# Valence balance of hydrogenated silicon nitride: limits and scaling

## The count

**Student:** Silicon has four valences and nitrogen three, so a nitride should have N/Si = 4/3. Why should a film grown by low-temperature atomic layer deposition from a chlorosilane and NH₃ be different?

**Lecturer:** Because hydrogen takes up valences too. Take these premises: every Si atom forms four single bonds, every N three and every H one; each bond is Si–N, Si–H or N–H; there are no dangling bonds. Per Si atom, let $x$ be the number of N atoms, $a$ the number of Si–H bonds, $b$ that of N–H bonds and $s$ that of Si–N bonds. An NH₂ group contributes two N–H bonds. Counting the Si–N bonds from their silicon ends and then from their nitrogen ends gives $s=4-a=3x-b$, so

$$x=\frac{4-a+b}{3}. \tag{1}$$

**Student:** That looks like the first term of an expansion in the hydrogen content. Where is the second-order term?

**Lecturer:** We expanded nothing, so under these premises there is none. Each Si–H bond removes a third of a nitrogen atom, and each N–H bond adds a third. The first crossover is the line $b=a$: the film is nitrogen-rich for $b>a$ and silicon-rich for $b<a$. On the line itself $x=4/3$, even with hydrogen present.

## How large can the parameters be?

**Student:** Then I can raise $b$ without limit and get any nitrogen content I like.

**Lecturer:** Add the premise that the film is one connected network. Regard Si and N atoms as the vertices of a graph and Si–N bonds as its edges. In a connected graph the number of independent rings is edges minus vertices plus one. Per Si atom, in the limit of many atoms, that number is

$$r=s-(1+x)=\frac{5-2a-b}{3}.$$

It cannot be negative, so the admissible compositions lie in the triangle

$$a\ge 0,\qquad b\ge 0,\qquad 2a+b\le 5. \tag{2}$$

Since $x$ is linear in $a$ and $b$, its extremes lie at the corners, and $1/2\le x\le 3$.

**Student:** An inequality doesn't show that anything can be built at those corners.

**Lecturer:** The corner $a=b=0$ is Si₃N₄. The corner $a=0$, $b=5$ is the chain $[\mathrm{Si(NH_2)_2{-}NH}]_n$, with $x=3$. The corner $a=5/2$, $b=0$ is the chain $[\mathrm{SiH_2{-}N(SiH_3)}]_n$, with $x=1/2$. Both chains have $r=0$, so cutting any Si–N bond splits them in two.

## Dimensional analysis

**Student:** Suppose I know the Si–H and N–H bonds per unit volume, $C_a$ and $C_b$, and the mass density $\rho$. To get $a$ and $b$ I need the silicon number density $n_{\rm Si}$, which depends on the composition I am looking for. Isn't that circular?

**Lecturer:** The mass balance closes the problem. Your three quantities and the three atomic masses make six, built from two dimensions, mass and volume. By Buckingham's theorem $x$ depends on four dimensionless groups. With $m_0=m_{\rm Si}+\tfrac43 m_{\rm N}$ and $n_0=\rho/m_0$, choose

$$\alpha=\frac{C_a}{n_0},\quad \beta=\frac{C_b}{n_0},\quad \mu_a=\frac{m_{\rm N}/3-m_{\rm H}}{m_0},\quad \mu_b=\frac{m_{\rm N}/3+m_{\rm H}}{m_0}.$$

By (1), the mass per Si atom is

$$m_{\rm Si}+x\,m_{\rm N}+(a+b)\,m_{\rm H}=m_0(1-\mu_a a+\mu_b b).$$

Multiplying by $n_{\rm Si}$ gives $\rho$. With $C_a=a\,n_{\rm Si}$ and $C_b=b\,n_{\rm Si}$ this becomes $n_{\rm Si}=n_0(1-\varepsilon)$, where $\varepsilon=\mu_b\beta-\mu_a\alpha$. Therefore

$$x=\frac43+\frac{\beta-\alpha}{3(1-\varepsilon)}=\frac43+\frac{\beta-\alpha}{3}\left(1+\varepsilon+\dots\right). \tag{3}$$

In these variables there is a second-order term. Scaling $\rho$, $C_a$ and $C_b$ by a common factor leaves $x$ unchanged.

**Student:** But (3) has a pole at $\varepsilon=1$.

**Lecturer:** It lies outside the triangle. Masses of 28.085, 14.007 and 1.008 amu for Si, N and H give $\mu_a=$ 0.0783 and $\mu_b=$ 0.121. Because $1/(1-\varepsilon)=1-\mu_a a+\mu_b b$, the corners confine $\varepsilon$ between −0.243 and 0.378. The geometric series thus converges for every admissible film.

**Student:** What does it give for a film rich in N–H?

**Lecturer:** Take a model film with the assumed values $\rho=$ 2.4 g/cm³, $C_b=$ 1.8 × 10²² cm⁻³ and $C_a=$ 2 × 10²¹ cm⁻³. All film numbers from here on belong to this model. We find $n_0=$ 3.09 × 10²² cm⁻³ and $\varepsilon=$ 0.0656, hence $n_{\rm Si}=$ 2.89 × 10²² cm⁻³, $a=$ 0.0693 and $b=$ 0.623. Equation (1) gives $x=$ 1.518. The leading term of (3) gives 1.506, and its first correction brings that to 1.517.

## Little and much hydrogen

**Student:** I would rather use the atomic fraction of hydrogen, $h$. Isn't it simply proportional to $a+b$?

**Lecturer:** The total number of atoms changes as well. Inserting (1),

$$h=\frac{a+b}{1+x+a+b}=\frac{3(a+b)}{7+2a+4b}=\frac37\,\frac{a+b}{1+\eta},\qquad \eta=\frac{2a+4b}{7}. \tag{4}$$

For small $\eta$ this is $\tfrac37(a+b)(1-\eta+\dots)$. Define the crossover by $\eta=1$, where the atom count per silicon has doubled; it lies at $b=7/4-a/2$. The model has $\eta=$ 0.376. Your proportionality gives 29.7 at.% hydrogen, the first correction gives 18.5 at.%, and the full expression gives 21.6 at.%. The two truncations bracket it because $1-\eta<1/(1+\eta)<1$.

**Student:** And for large $b$, with $a=0$, I read off saturation at three quarters.

**Lecturer:** The expansion is indeed

$$h=\frac34\left(1-\frac{7}{4b}+\dots\right),$$

and its limit meets the dilute line $3b/7$ at $b=7/4$. But connectivity stops $b$ at 5, before the plateau is reached. Putting $b=5-\delta$ in (4), with $\delta$ small,

$$h=\frac59-\frac{7\delta}{3^5}+O(\delta^2).$$

Along the other axis, $b=0$, the crossover would lie at $a=7/2$, beyond the corner at $5/2$. That branch therefore ends before it crosses over. With $a=5/2-\delta$ it ends as

$$h=\frac58-\frac{7\delta}{48}+O(\delta^2).$$

**Student:** At least $h$ should tell me $x$.

**Lecturer:** You also need to know where the hydrogen sits. Define $q=(b-a)/(b+a)$, which runs from $-1$ for pure Si–H termination to $+1$ for pure N–H termination. Equation (4) then gives $a+b=7h/[3-(3+q)h]$, and (1) becomes

$$x=\frac43+\frac{7qh}{3\,[3-(3+q)h]}=\frac43+\frac79\,qh\left[1+\left(1+\frac q3\right)h+\dots\right]. \tag{5}$$

At fixed $h$ this increases with $q$. The model's hydrogen fraction is thus compatible with any $x$ from 1.14 to 1.57. Its own value, $q=$ 0.800, selects 1.52.

The plot below shows (5) for $q=\pm1$ and for the model's $q=$ 0.800, up to $h=5/9$, where pure N–H termination reaches the connectivity limit $x=3$. The outer curves fan out from $x=4/3$, faster on the N–H side, and enclose every nitrogen content compatible with a given $h$; the vertical line marks the model's $h=$ 0.216. The first-order approximation $4/3+7qh/9$, drawn for the model's $q$, falls increasingly short of the full result as the hydrogen fraction grows.

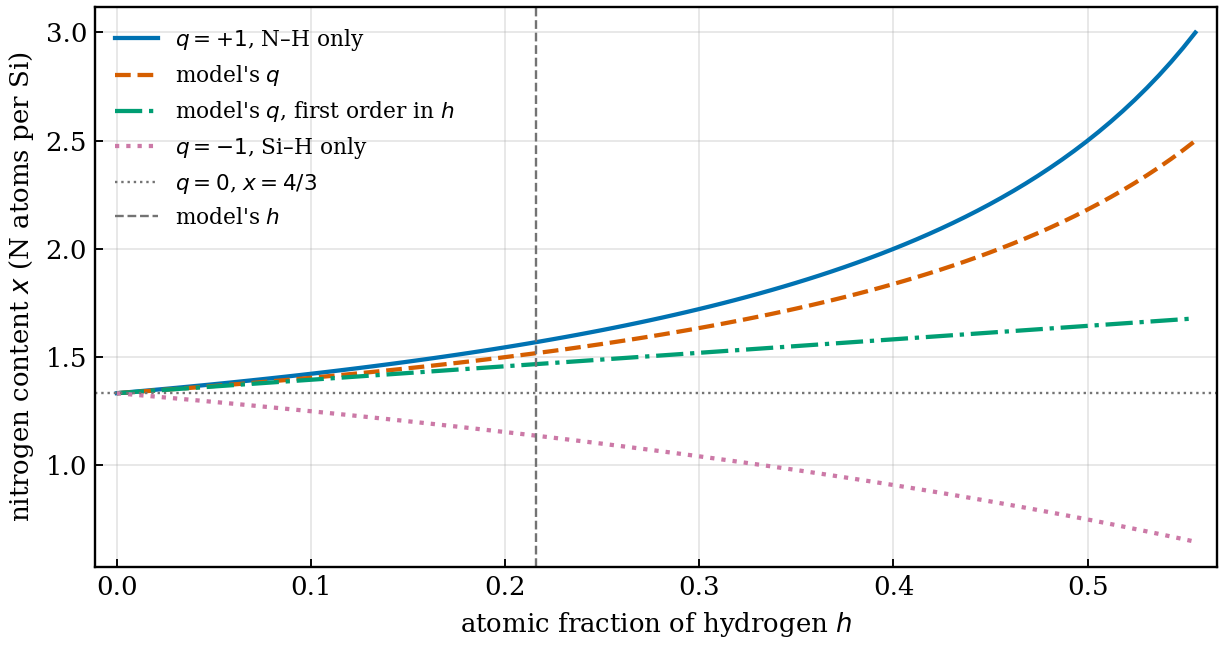

## From NH to NH₂

**Student:** You count one NH₂ as two N–H bonds. Surely one NH₂ and two NH groups give different compositions?

**Lecturer:** At equal $a$ and $b$ they give the same $x$, because the number of hydrogen-free N atoms adjusts. Let $t_j$ be the number of N atoms per Si that carry $j$ hydrogens. Connectivity excludes free NH₃, so $t_0+t_1+t_2=x$ and $t_1+2t_2=b$. Subtracting,

$$t_2-t_0=b-x=\frac{2b+a-4}{3}.$$

Since $t_0\ge0$, NH₂ groups must be present once $b>2-a/2$. Below that threshold this balance doesn't require them.

**Student:** Then the count can't tell me how many there are.

**Lecturer:** That takes a further premise. Assume random placement, in which each hydrogen on any of a nitrogen's three valences multiplies the statistical weight by the same factor $w$. Then $t_0:t_1:t_2=1:3w:3w^2$. The number of hydrogens per nitrogen, $y=b/x$, and the share $f$ of N–H bonds that belong to NH₂ are

$$y=\frac{3w+6w^2}{1+3w+3w^2},\qquad f=\frac{2w}{1+2w}.$$

For small $w$, $y=3w(1-w+\dots)$, which inverts to $w=\tfrac y3\left(1+\tfrac y3+\dots\right)$. Hence

$$f=\frac{2y}{3}\left(1-\frac y3+\dots\right).$$

The crossover $f=1/2$ needs $w=1/2$, so $y=12/13$, which by (1) means $b=4(4-a)/9$. For any $y$ between 0 and 2, the positive root of the quadratic for $w$ is

$$w=\frac{\sqrt{9+6y-3y^2}-3(1-y)}{6(2-y)}.$$

The model has $y=$ 0.411 and $f=$ 0.244, against 0.236 from the two-term series.

## Chlorine and the precursor

**Student:** The precursor contains chlorine, and your premises have none. Doesn't leftover chlorine spoil the balance?

**Lecturer:** Allow $c$ Si–Cl bonds per Si atom. Each occupies a silicon valence, as Si–H does, so $a$ becomes $a+c$ in (1) and (2). For $b>a$,

$$x-\frac43=\frac{b-a}{3}\left(1-\frac{c}{b-a}\right). \tag{6}$$

The scale for chlorine is therefore the difference $b-a$, here 0.554. For $c\ll b-a$ the nitrogen excess is reduced by the fraction $c/(b-a)$, and for $c>b-a$ the film is silicon-rich although N–H outnumbers Si–H. An assumed $c=$ 0.05, at unchanged $a$ and $b$, lowers $x$ to 1.501 and removes 9.02% of the excess.

**Student:** I still see no chemistry in this. Doesn't the choice of chlorosilane matter?

**Lecturer:** Assume that each Si–N bond forms from N–H and either Si–Cl, releasing HCl, or Si–H, releasing H₂. The net reaction is

$$\mathrm{SiH}_k\mathrm{Cl}_{4-k}+x\,\mathrm{NH_3}\to \mathrm{SiN}_x\mathrm{H}_{a+b}\mathrm{Cl}_c+(4-k-c)\,\mathrm{HCl}+(k-a)\,\mathrm{H_2}.$$

Its hydrogen balance, $k+3x=a+b+(4-k-c)+2(k-a)$, reduces to $3x=4-a-c+b$. The index $k$ cancels, and we recover (6).

The precursor matters through $a\le k$ and $c\le 4-k$. Dichlorosilane has $k=2$. If it released no H₂, then $a=2$, connectivity would demand $b\le1-2c$, and $x$ could not exceed $1-c$. A nitrogen-rich network needs both $b>a+c$ and $2(a+c)+b\le5$, hence $a+c<5/3$. More than one sixth of the Si–H bonds of dichlorosilane must therefore react. Grown from that precursor, the model film would retain 3.46% of them.

## Thickness

**Student:** Nothing so far contains the thickness. Yet if the last NH₃ pulse leaves N–H on the surface, a thin film should differ from a thick one.

**Lecturer:** Return to the chlorine-free film and give its free surface $\sigma$ extra N–H bonds per unit area. Assume that equal numbers of Si and N valences bond to the substrate, so that they cancel from the balance. Define the thickness $L$ as the number of Si atoms per unit area divided by $n_{\rm Si}$, and keep $a$ and $b$ for the interior. The film average of $b$ is then $b+\sigma/(n_{\rm Si}L)$, and (1) gives

$$\bar x(L)-\frac43=\frac{b-a}{3}\left(1+\frac{L_*}{L}\right),\qquad L_*=\frac{\sigma}{C_b-C_a}. \tag{7}$$

For $L\gg |L_*|$ the interior sets the excess, with relative correction $L_*/L$. For $L\ll |L_*|$ the excess is $\sigma/(3n_{\rm Si}L)$, with relative correction $L/L_*$.

**Student:** So every film has a surface-dominated stage?

**Lecturer:** That requires $|L_*|$ to exceed the thickness of one layer, which we take as the mean silicon spacing $n_{\rm Si}^{-1/3}$. With an assumed $\sigma=$ 4 nm⁻², the model has $L_*=$ 0.250 nm, less than its spacing of 0.326 nm. It is on the interior side from the first complete layer onward. At $L=$ 5 nm the surface raises the excess by 5.0%, to $\bar x=$ 1.527. At fixed $\sigma$, however, $L_*$ diverges as $C_b$ approaches $C_a$, so the surface dominates the excess of a film whose interior is close enough to 4/3.

## Where the model film lies

**Student:** With that many crossovers, is "rich in N–H" a large-$b$ regime or a small-$b$ one?

**Lecturer:** Hold $a$ at the model's value, take a thick chlorine-free film, and raise $b$:

| Crossover or limit | Condition | $b$ | $x$ |
|---|---|---|---|
| Silicon-rich to nitrogen-rich | $b=a$ | 0.0693 | 4/3 |
| Hydrogen fraction begins to saturate | $b=7/4-a/2$ | 1.72 | 1.88 |
| Half of N–H in NH₂, for random placement | $b=4(4-a)/9$ | 1.75 | 1.89 |
| NH₂ forced by counting | $b=2-a/2$ | 1.97 | 1.97 |
| Limit of connectivity | $b=5-2a$ | 4.86 | 2.93 |

The model's $b=$ 0.623 lies between the first two rows. It is 9 times $a$, which makes the film nitrogen-rich, but it is below every other threshold. The network keeps $r=$ 1.41 independent rings per Si atom, against 5/3 for Si₃N₄.